Coma and distortion of a symmetric lens at magnification −1

1. Premises and result

Light of one wavelength travels toward +z through isotropic media, and geometrical optics holds.

(i) Rotational symmetry: the refractive index is a function of z and of the distance from the z axis.
(ii) Mirror symmetry: the index is the same at z and −z. The aperture stop lies in the plane z = 0, inside a homogeneous medium.
(iii) The object plane (mask) z = −L and the image plane (wafer) z = +L lie outside the lens, in a medium of index n₀, and are paraxially conjugate. The stop plane is not conjugate to them.

The two-component vectors h, r and h′ give positions in the object, stop and image planes. A ray is labelled by h and r, and the chief ray has r = 0. Wave aberration is counted as the optical path through the stop centre minus the path through r. Its terms of degree four in h and r give the third-order ray errors.

Result. The magnification is −1 and there is no distortion. The wave aberration referred to the stop plane has no term odd in h, so third-order coma vanishes. Third-order spherical aberration, astigmatism and field curvature are twice those of one half.

2. First derivation: optical paths joined in the stop

Step 1. One function serves both halves.

Let V(h, r) be the optical path along the ray from h to r, Hamilton's point characteristic of the front half. Assume one such ray for each pair of points, and a power series for V about h = r = 0.

By (ii) the mirror image of a ray is a ray, and a reversed ray is a ray too. The path from r to h′ through the rear half is therefore V(h′, r). The total path is

Φ(h, r, h′) = V(h, r) + V(h′, r).   (1)

Write ∇ for the gradient with respect to r. By Fermat's principle the two pieces join into one ray when

∇Φ = 0.   (2)

Step 2. Paraxial terms.

By (i), V depends on a = r·r, b = h·r and q = h·h. To second degree,

V = V(h, 0) + ka − b/f,

with constants k and f. By Hamilton's relations the paraxial ray from the axial object point to r starts with slope r/(n₀f), so f is finite and nonzero by (iii). Equation (2) becomes

4kr − (h + h′)/f = 0.

Conjugacy requires h′ to be independent of r. Hence k = 0 and h′ = −h. The magnification is −1, the light of each object point is paraxially collimated in the stop, and 1/f is the power of one half.

Step 3. Aberration terms.

Define the aberration w of the front half by

V(h, r) = V(h, 0) − b/f − w(h, r).   (3)

It vanishes at r = 0 and starts at degree four:

w = w₀₄₀a² + w₁₃₁ab + w₂₂₂b² + w₂₂₀aq + w₃₁₁bq + …   (4)

The terms are spherical aberration, coma, astigmatism, field curvature and distortion, in that order.

Define the aberration W of the whole lens as the path mismatch, in the stop plane, between the wave coming from h and a wave that would converge on −h. The terms b/f cancel:

W(h, r) = Φ(h, 0, −h) − Φ(h, r, −h) = w(h, r) + w(−h, r).   (5)

Reversing h keeps a and q and reverses b. A monomial aⁱbʲqˡ has degree j + 2l in h. It cancels in (5) for odd j and doubles for even j. So W is even in h, and even in r, in every degree. Its part of degree four is

W₄ = 2w₀₄₀a² + 2w₂₂₂b² + 2w₂₂₀aq.   (6)

Step 4. Ray errors.

Put h′ = −h + ε. Equations (1) to (3) give

ε = −f[∇w(h, r) + ∇w(−h + ε, r)].   (7)

Near the axis this has one small solution, by the implicit function theorem. At r = 0 the gradient ∇w(h, 0) is h times a function of q, hence odd in h, and ε = 0 solves (7). The real chief ray lands at −h: distortion vanishes in every order.

To third order, drop ε on the right of (7):

ε₃ = −f∇W₄.

This is odd in r, so the rays through r and −r land symmetrically about the chief ray.

Step 5. Ray coma in fifth order.

For meridional rays treat h, r and ε as signed numbers, and define the tangential coma

C = [ε(r) + ε(−r)]/2 − ε(0).

With g = w₂₂₂ + w₂₂₀,

ε₃ = −4fr(2w₀₄₀r² + gh²),   (8)

which adds nothing to C. Insert (8) on the right of (7). With W₆ the part of W of degree six, the fifth-order error is

ε₅ = −f ∂W₆/∂r − fε₃(3w₁₃₁r² − 4ghr + 3w₃₁₁h²).

Both ∂W₆/∂r and ε₃ are odd in r, so the part of ε₅ that is even in r is

C₅ = 4fghr ε₃.   (9)

An even W thus leaves a fifth-order asymmetry of the ray pattern wherever ghrε₃ ≠ 0.

3. Second derivation: Seidel sums, surface by surface

Step 1. Conventions.

Let the lens consist of spherical or plane refracting surfaces between homogeneous media. A curvature c is positive when its centre lies toward +z. A prime marks a value after refraction, and Δ is the change on refraction. Slopes are derivatives of height with respect to z.

Two paraxial rays are needed. The marginal ray, with height y and slope u, runs from the axial object point through the stop rim at height rₛ. The chief ray, with height ȳ and slope ū, runs from the object height hₘ through the stop centre. Their object-space slopes are u₀ and ū₀. At each surface define

A = n(u + yc),   Ā = n(ū + ȳc),
P = cΔ(1/n),   Q = Δ(1/n²),
D = Δ(u/n) = AQ − yP,   E = Δ(ū/n) = ĀQ − ȳP.   (10)

By the paraxial law of refraction, A and Ā are the same on both sides of a surface. The Lagrange invariant is H = Aȳ − Āy = n₀u₀hₘ.

Seidel's theorem gives the aberrations of degree four as sums over the surfaces:

S₁ = −Σ A²yD
S₂ = −Σ AĀyD
S₃ = −Σ Ā²yD
S₄ = −Σ H²P
S₅ = −Σ Ā[Ā²yQ + ȳP(Aȳ − 2Āy)].   (11)

With ρ = |r|/rₛ, η = |h|/hₘ and φ the angle between h and r,

W₄ = W₀₄₀ρ⁴ + W₁₃₁ηρ³cos φ + W₂₂₂η²ρ²cos²φ + W₂₂₀η²ρ² + W₃₁₁η³ρ cos φ,

W₀₄₀ = S₁/8,   W₁₃₁ = S₂/2,   W₂₂₂ = S₃/2,   W₂₂₀ = (S₃ + S₄)/4,   W₃₁₁ = S₅/2.   (12)

A meridional ray, with ρ signed, has the third-order error (∂W₄/∂ρ)/(n₀uᵢ), where uᵢ is the marginal slope in image space.

Step 2. Parity of the two rays.

By (ii), if y(z) is a paraxial ray, so is y(−z). The marginal ray vanishes at z = −L and at z = +L. Hence y(z) and y(−z) agree in the object plane and in the stop. These planes are not conjugate, so the two heights fix the ray: y is even in z, and u is odd and vanishes in the stop.

The rays ȳ(z) and −ȳ(−z) have the same height and slope at z = 0, so they coincide: ȳ is odd and ū is even. Then ȳ(L) = −hₘ, and the magnification is −1.

Step 3. Pair the surfaces.

A front surface with curvature c and indices n, n′ has a rear partner with curvature −c and indices n′, n. The marginal ray meets the partner at height y with slope −u′. The chief ray meets it at height −ȳ with slope ū′. Marking the partner's values by a star,

A* = n′(−u′ − yc) = −A,
Ā* = n′(ū′ + ȳc) = Ā,
P* = −c(1/n − 1/n′) = P,
Q* = −Q.

Equation (10) then gives D* = D and E* = −E.

Step 4. Add the pairs.

The terms of S₁, S₃ and S₄ keep their sign. The term of S₂ changes sign with A. In S₅ the factor Aȳ − 2Āy is unchanged while Q and ȳ change sign, so this term reverses too. Therefore

S₂ = S₅ = 0,   Sⱼ = 2Sⱼ(front half) for j = 1, 3, 4.   (13)

Coma and distortion cancel, and the other three aberrations add.

Step 5. Link to the first derivation.

Put G = W₂₂₂ + W₂₂₀ = (3S₃ + S₄)/4, the tangential field curvature term of the whole lens. Equating the third-order ray errors of the two routes gives W₀₄₀ = 2w₀₄₀rₛ⁴ and G = 2ghₘ²rₛ². Since rₛ/f = n₀u₀, equations (8) and (9) at full field and aperture read

ε₃ = −(4W₀₄₀ + 2G)/(n₀u₀),   C₅ = 2Gε₃/H.   (14)

4. The coma that returns at magnification −M

Keep the lens, the stop and the chief ray, and move the object and image planes to another conjugate pair. The field edge is where the chief ray meets the new object plane. The new marginal ray is y + κȳ, with the same stop height and the same H.

Its slope is u₀ + κū₀ in object space and uᵢ = −u₀ + κū₀ in image space. The ratio of these slopes is the magnification −M. For ū₀ ≠ 0,

κ = (u₀/ū₀)(M − 1)/(M + 1).   (15)

The coma sum of the front half becomes

σ(κ) = −Σ Ā(A + κĀ)(y + κȳ)(D + κE).

By the parities above, the rear half gives −σ(−κ). Even powers of κ cancel:

S₂(κ) = 2κσ₁ + 2κ³σ₃,
σ₁ = −Σ Ā(ĀyD + AȳD + AyE),   σ₃ = −Σ Ā²ȳE,   (16)

with sums over the front half. The definitions (10) give three identities:

Aȳ = H + Āy,   AE = ĀD − HP,   Δ(uū) = Ā(D − yP) − HP.

They turn each term of σ₁ into −3Ā²yD − H²P − HΔ(uū). The last part telescopes, since uū runs from u₀ū₀ in object space to zero in the stop. So σ₁ = 2G + Hu₀ū₀, with G taken at M = 1, and

W₁₃₁ = κ(2G + Hu₀ū₀) + κ³σ₃.   (17)

The corresponding tangential coma is

C₃ = 3W₁₃₁/(n₀uᵢ).   (18)

The linear term of (17) is set by the tangential field curvature and the paraxial rays; the coma of a half does not enter it. For a flat-field anastigmat G = 0, and this term reduces to

W₁₃₁ = n₀hₘu₀³(M − 1)/(M + 1).   (19)

5. Model lenses at M = 1.01

Take two plano-convex elements in air (n₀ = 1), plane faces toward the stop. The assumed parameters are index N = 1.5, radius R = 50 mm, centre thickness t = 6 mm, distance from stop to plane face d = 10 mm, rₛ = 3 mm and hₘ = 5 mm.

At M = 1 the object lies f = R/(N − 1) = 100 mm before the first vertex. At that vertex y₁ = rₛ and ȳ₁ = hₘ(d + t/N)/f = 0.700 mm. The slopes are u₀ = rₛ/f = 0.0300 and ū₀ = (ȳ₁ − hₘ)/f = −0.0430. Equations (11) and (12) give, in nm:

Term     Front half     Rear half     Whole lens
W₀₄₀     91.1           91.1          182.2
W₁₃₁     -117.5         117.5         0
W₂₂₂     37.8           37.8          75.7
W₂₂₀     56.4           56.4          112.8
W₃₁₁     67.8           -67.8         0

For M = 1.01, equation (15) gives κ = −0.00347. The object distance becomes (y₁ + κȳ₁)/(u₀ + κū₀) = 99.42 mm. The image distance from the last vertex becomes (y₁ − κȳ₁)/(u₀ − κū₀) = 100.58 mm.

In (17), 2G = 377.1 nm, Hu₀ū₀ = -193.5 nm and σ₃ = 22.5 nm. The returning coma of the model is

W₁₃₁ = −0.637 nm,

or 0.54 percent of the coma of one half. By (18), C₃ = 64.0 nm. The fifth-order residue (14), C₅ = -92.7 nm, is larger in magnitude and is already present at M = 1. So C₃ estimates the change of the ray coma between the two settings.

Tracing the real rays through r = 0 and ±rₛ with Snell's law gives C = -93.7 nm at M = 1 and C = -29.7 nm at M = 1.01, a change of 64.0 nm. With aperture and field reduced to 1/5, the traced residue agrees with (14), and the traced change with (18), within 2 percent.

The sum C₃ + C₅ crosses zero near M = 1.014, whereas the third-order coma C₃ alone vanishes at M = 1. The figure shows both against M for the two plano-convex elements at full aperture and field, rₛ = 3 mm and hₘ = 5 mm, with C₅ held at its value for M = 1. The two traced values lie close to the sum, which rises almost linearly with M.

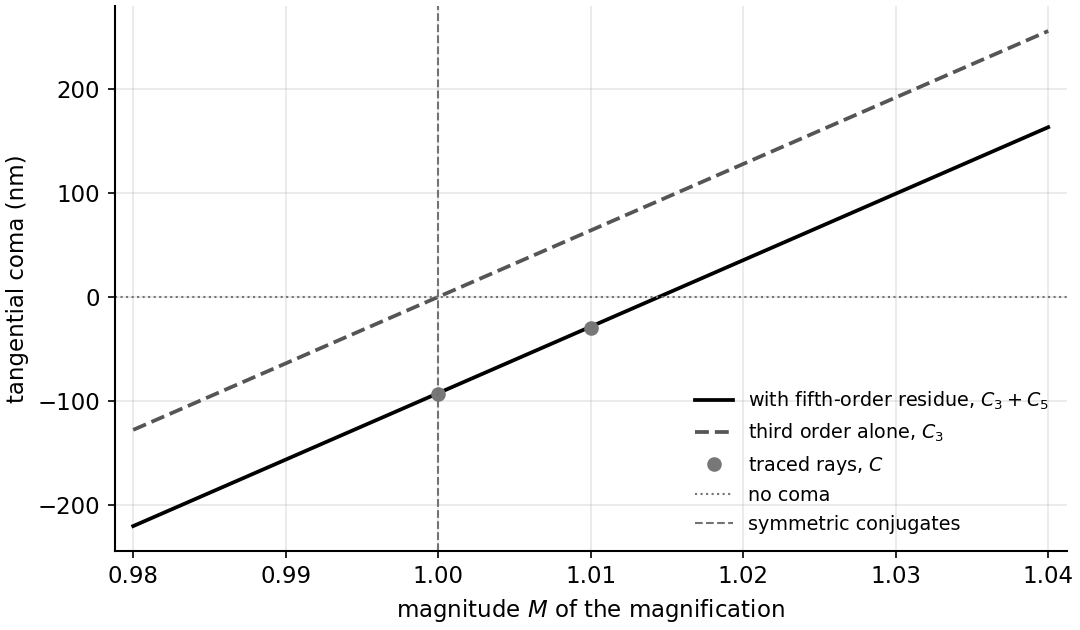

As a second model take a symmetric flat-field anastigmat in air, with ū₀ ≠ 0 and assumed values u₀ = 0.1 and hₘ = 10 mm. At M = 1.01, the linear term (19) of W₁₃₁ is 49.8 nm, or 0.14 waves at a wavelength of 365 nm.

6. What each route assumes

The first route uses (i) to (iii), Fermat's principle, reversibility, one ray for each pair (h, r) and a power series for V. It assumes no surface shape, so it covers aspheres and graded indices. It holds in every degree for W as defined by (5) and for the real chief ray. For ray coma it gives cancellation in third order and the residue (9) in fifth.

The second route uses (i) to (iii), spherical or plane surfaces between homogeneous media, two paraxial rays and Seidel's theorem. It holds for the terms of degree four. It supplies the coefficients from the construction data, and the change (17) of the coma with the conjugates.

Neither route assumes that a half is corrected by itself.

Both need the stop in the mirror plane. Moving it replaces ȳ by ȳ + νy for some constant ν, hence Ā by Ā + νA, and (11) gives S₂ = νS₁.

Both need object and image planes that are mirror images of each other. For ū₀ ≠ 0 this follows from M = 1 by (15). For a lens telecentric on both sides, ū₀ = 0 and M = 1 for every κ, while (17) gives W₁₃₁ = 2κG + κ³σ₃. There the symmetric placement κ = 0 is a premise separate from the magnification.